# Keldysh exponent: binding energy and intensity from H⁻ detachment

## Premises

- Atomic units, unless another unit is written. H⁻ is modelled as one electron bound by a short-range potential, with binding energy $I_p=\kappa^2/2$.
- The light is linearly polarised and treated in the dipole approximation: field $F\cos\omega t$, vector potential $A=-(F/\omega)\sin\omega t$, ponderomotive energy $U_p=F^2/4\omega^2$. In SI units the intensity is $I=\varepsilon_0cF^2/2$.
- Strong-field approximation: the bound state is neither distorted nor depleted. The final state is a Volkov wave of drift momentum $\mathbf p$, with components $p_\parallel$ and $p_\perp$ along and across the field.

The detachment amplitude is then a time integral over $e^{iS}$ times a coupling factor, with the action

$$S(t)=\int_0^t\left[\tfrac12\big(p_\parallel+A(t')\big)^2+\tfrac12p_\perp^2+I_p\right]dt' .$$

The integral is taken at leading saddle-point order, and the prefactor is treated as independent of $\mathbf p$ and $I$. One saddle $t_s$ has the weight $W(\mathbf p)=e^{-2\,\mathrm{Im}\,S(t_s)}$. This is the envelope of the spectrum, without interference between saddles.

## Problem

Define two widths by the expansion to second order in $\mathbf p$, and a slope at fixed $I_p$ and $\omega$:

$$\ln\frac{W(\mathbf p)}{W(0)}=-\frac{p_\parallel^2}{2\sigma_\parallel^2}-\frac{p_\perp^2}{2\sigma_\perp^2},\qquad n=\frac{\partial\ln W(0)}{\partial\ln I}.$$

The wavelength is 2.15 µm, so $\omega$ = 0.02119, taken as free of error. The following values are made for the exercise, as a calculation of $W$ would yield them. Their errors are independent standard deviations.

| Quantity | Value | Error |
|---|---|---|
| $\sigma_\perp$ | 0.0766 | 0.0008 |
| $\sigma_\parallel$ | 0.112 | 0.003 |
| $n$ | 1.11 | 0.02 |

Find $I_p$ and $I$ with their errors, and check the data for consistency.

## The exponent

The condition $\dot S=0$ has a root in the upper half-plane given by

$$\sin\omega t_s=\frac{\omega}{F}\left(p_\parallel+i\sqrt{\kappa^2+p_\perp^2}\right).$$

At $\mathbf p=0$ take $\omega t_s=ia$, where

$$a=\operatorname{arcsinh}\gamma,\qquad \gamma=\frac{\kappa\omega}{F}=\sqrt{\frac{I_p}{2U_p}} .$$

Integrate along $\omega t=iu$:

$$\mathrm{Im}\,S=\frac{I_p}{\omega}\int_0^a\left(1-\frac{\sinh^2u}{\gamma^2}\right)du .$$

The result is the Keldysh exponent,

$$W(0)=\exp\left[-\frac{2I_p}{\omega}f(\gamma)\right],\qquad f=\left(1+\frac1{2\gamma^2}\right)\operatorname{arcsinh}\gamma-\frac{\sqrt{1+\gamma^2}}{2\gamma}.$$

- Tunnelling limit, $\gamma\ll1$: $f\to2\gamma/3$, so the exponent becomes $-2\kappa^3/3F$.
- Multiphoton limit, $\gamma\gg1$: $f\to\ln2\gamma-\tfrac12$, so $W(0)\propto\gamma^{-2I_p/\omega}\propto I^{I_p/\omega}$.

Since $\gamma\propto I^{-1/2}$, the slope at any $\gamma$ is

$$n=\frac{I_p}{\omega}\,h,\qquad h=\gamma f'(\gamma)=\coth a-\frac{a}{\sinh^2a}.$$

## The widths

Because $\dot S(t_s)=0$, the shift of the saddle drops out of first derivatives:

$$\frac{\partial S}{\partial(p_\perp^2)}=\frac{t_s}{2},\qquad \frac{\partial S}{\partial p_\parallel}=p_\parallel t_s+\frac{F}{\omega^2}(\cos\omega t_s-1).$$

The second expression is real at $\mathbf p=0$, so $\ln W$ has no linear term. Differentiate it again, using $\partial t_s/\partial p_\parallel=1/(F\cos\omega t_s)$. At $\mathbf p=0$ this gives $\partial^2S/\partial p_\parallel^2=ib/\omega$, with

$$b=a-\tanh a=\operatorname{arcsinh}\gamma-\frac{\gamma}{\sqrt{1+\gamma^2}} .$$

To second order in the exponent,

$$W(\mathbf p)=W(0)\exp\left[-\frac{b\,p_\parallel^2+a\,p_\perp^2}{\omega}\right],\qquad \sigma_\parallel^2=\frac{\omega}{2b},\quad\sigma_\perp^2=\frac{\omega}{2a}.$$

At known $\omega$ both widths are functions of $\gamma$ alone. They fix the ratio $\kappa/F$, and the slope is needed to separate $\kappa$ from $F$.

## Inversion

1. The transverse width gives $a=\omega/2\sigma_\perp^2$ = 1.81, hence $\gamma=\sinh a$ = 2.96 and $h$ = 0.849.
2. The slope gives $I_p=n\omega/h$ = 0.0277.
3. The field is $F=\omega\sqrt{2I_p}/\gamma$ = 0.00168.

The solution is unique: $\sinh a$ is monotonic, and $h>0$ because $\sinh a\cosh a>a$. At these parameters $2I_pf/\omega$ = 3.61.

## Error propagation

Work to first order in the errors. Step 1 gives $\delta a=-2a\,\delta\ln\sigma_\perp$, so

$$\delta\ln\gamma=-K\,\delta\ln\sigma_\perp,\qquad K=2a\coth a .$$

From $dh/da=2(a\coth a-1)/\sinh^2a$ follows

$$\eta\equiv\frac{d\ln h}{d\ln\gamma}=\frac{2b}{\gamma^2h}.$$

Here $K$ = 3.81 and $\eta$ = 0.231. With $I_p\propto n/h$ and $I\propto I_p/\gamma^2$,

$$\delta\ln I_p=\delta\ln n+\eta K\,\delta\ln\sigma_\perp,$$

$$\delta\ln I=\delta\ln n+(2+\eta)K\,\delta\ln\sigma_\perp .$$

The relative errors of $n$ and $\sigma_\perp$ are $e_n$ = 1.8 % and $e_\sigma$ = 1.0 %. Independent contributions add in quadrature:

$$e_{I_p}^2=e_n^2+\eta^2K^2e_\sigma^2,\qquad e_I^2=e_n^2+(2+\eta)^2K^2e_\sigma^2 .$$

The parameters of the model are:

| Parameter | Value | Relative error |
|---|---|---|
| $\gamma$ | 2.96 ± 0.12 | 4.0 % |
| $I_p$ | 0.754 ± 0.015 eV | 2.0 % |
| $I$ | 100 ± 9 GW/cm² | 9.1 % |

The slope supplies the larger part of the error of $I_p$. The width supplies the larger part of the error of $I$, since its relative error is multiplied by 8.5. The two results share both data, and their correlation coefficient is

$$\rho=\frac{e_n^2+\eta(2+\eta)K^2e_\sigma^2}{e_{I_p}e_I},$$

which equals 0.62.

## Checks

**Longitudinal width.** It was not used in the inversion. Since $db/da=\tanh^2a$, its prediction carries the error

$$\delta\ln\sigma_\parallel=\frac{a\tanh^2a}{b}\,\delta\ln\sigma_\perp .$$

The predicted $\sigma_\parallel$ = 0.111 ± 0.002 agrees with the given 0.112 ± 0.003 within one combined standard deviation.

**Limiting laws.** The multiphoton form $h=1$ would give $I_p$ = 0.640 eV. The tunnelling form $h=2\gamma/3$, at the same $\gamma$, would give 0.324 eV. Both lie more than five standard deviations below the inferred value, so these data require the full $f(\gamma)$.

Why do both limiting laws give too small a binding energy? The plot shows $h=n\omega/I_p$, which depends on $\gamma$ alone, with its tunnelling and multiphoton forms: both lie above the full curve, so at a given slope both underestimate $I_p=n\omega/h$. The inferred $\gamma$ = 2.96 falls in the crossover between the regimes, where $h$ = 0.849, against 1 for the multiphoton form and 1.97 for the tunnelling form.

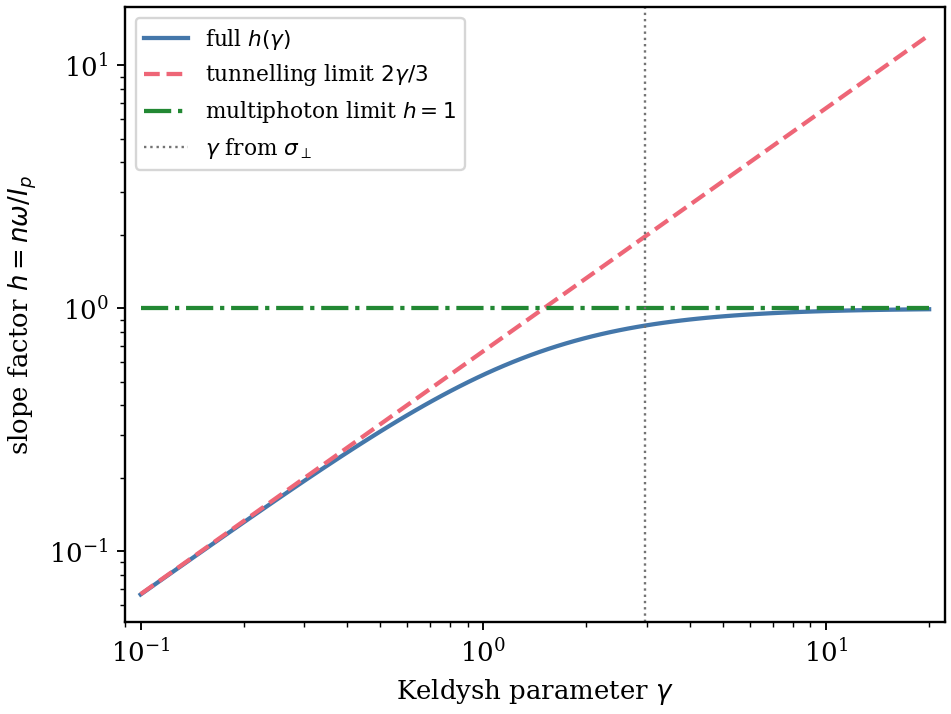

